# One permittivity, two resistances

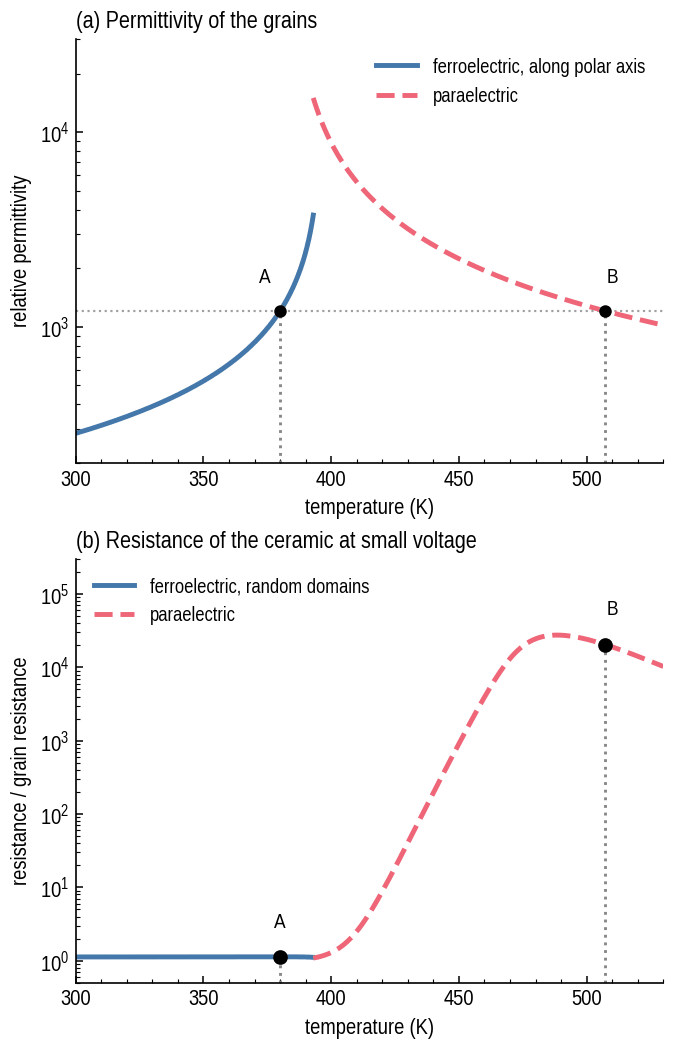

**Examiner:** This models a donor-doped barium titanate ceramic. For panel (a), you'd measure the capacitance of an insulating single-domain crystal along its polar axis; for panel (b), pass a small direct current through the ceramic. What links them?

**Student:** Grain boundaries trap electrons, which repel the mobile ones. The lower the permittivity, the higher that barrier.

**Examiner:** Compare A and B.

**Student:** Equal permittivity, so similar barriers and similar resistance ratios.

**Examiner:** Follow their dotted lines into panel (b).

**Student:** They are decades apart! So permittivity alone doesn't decide.

**Examiner:** Could B's higher temperature explain it?

**Student:** No, heat helps electrons over a given barrier. B would lie lower.

## The missing charge

**Examiner:** What does A's branch have that B's lacks?

**Student:** Spontaneous polarization. Where it mismatches between grains, bound charge appears. Positive patches can cancel the trapped electrons.

**Examiner:** Over random domains, bound charge averages to zero.

**Student:** But current uses the open patches, if it can move sideways inside the grains.

**Examiner:** At A, a fifth of the boundary is open. Boundary layers fill 5% of the path. Estimate the ratio.

**Student:** If closed patches carry nothing, the layers resist five times as much: $0.95+0.05\times5=1.2$. On panel (b)'s scale, that is barely above the floor, where A sits.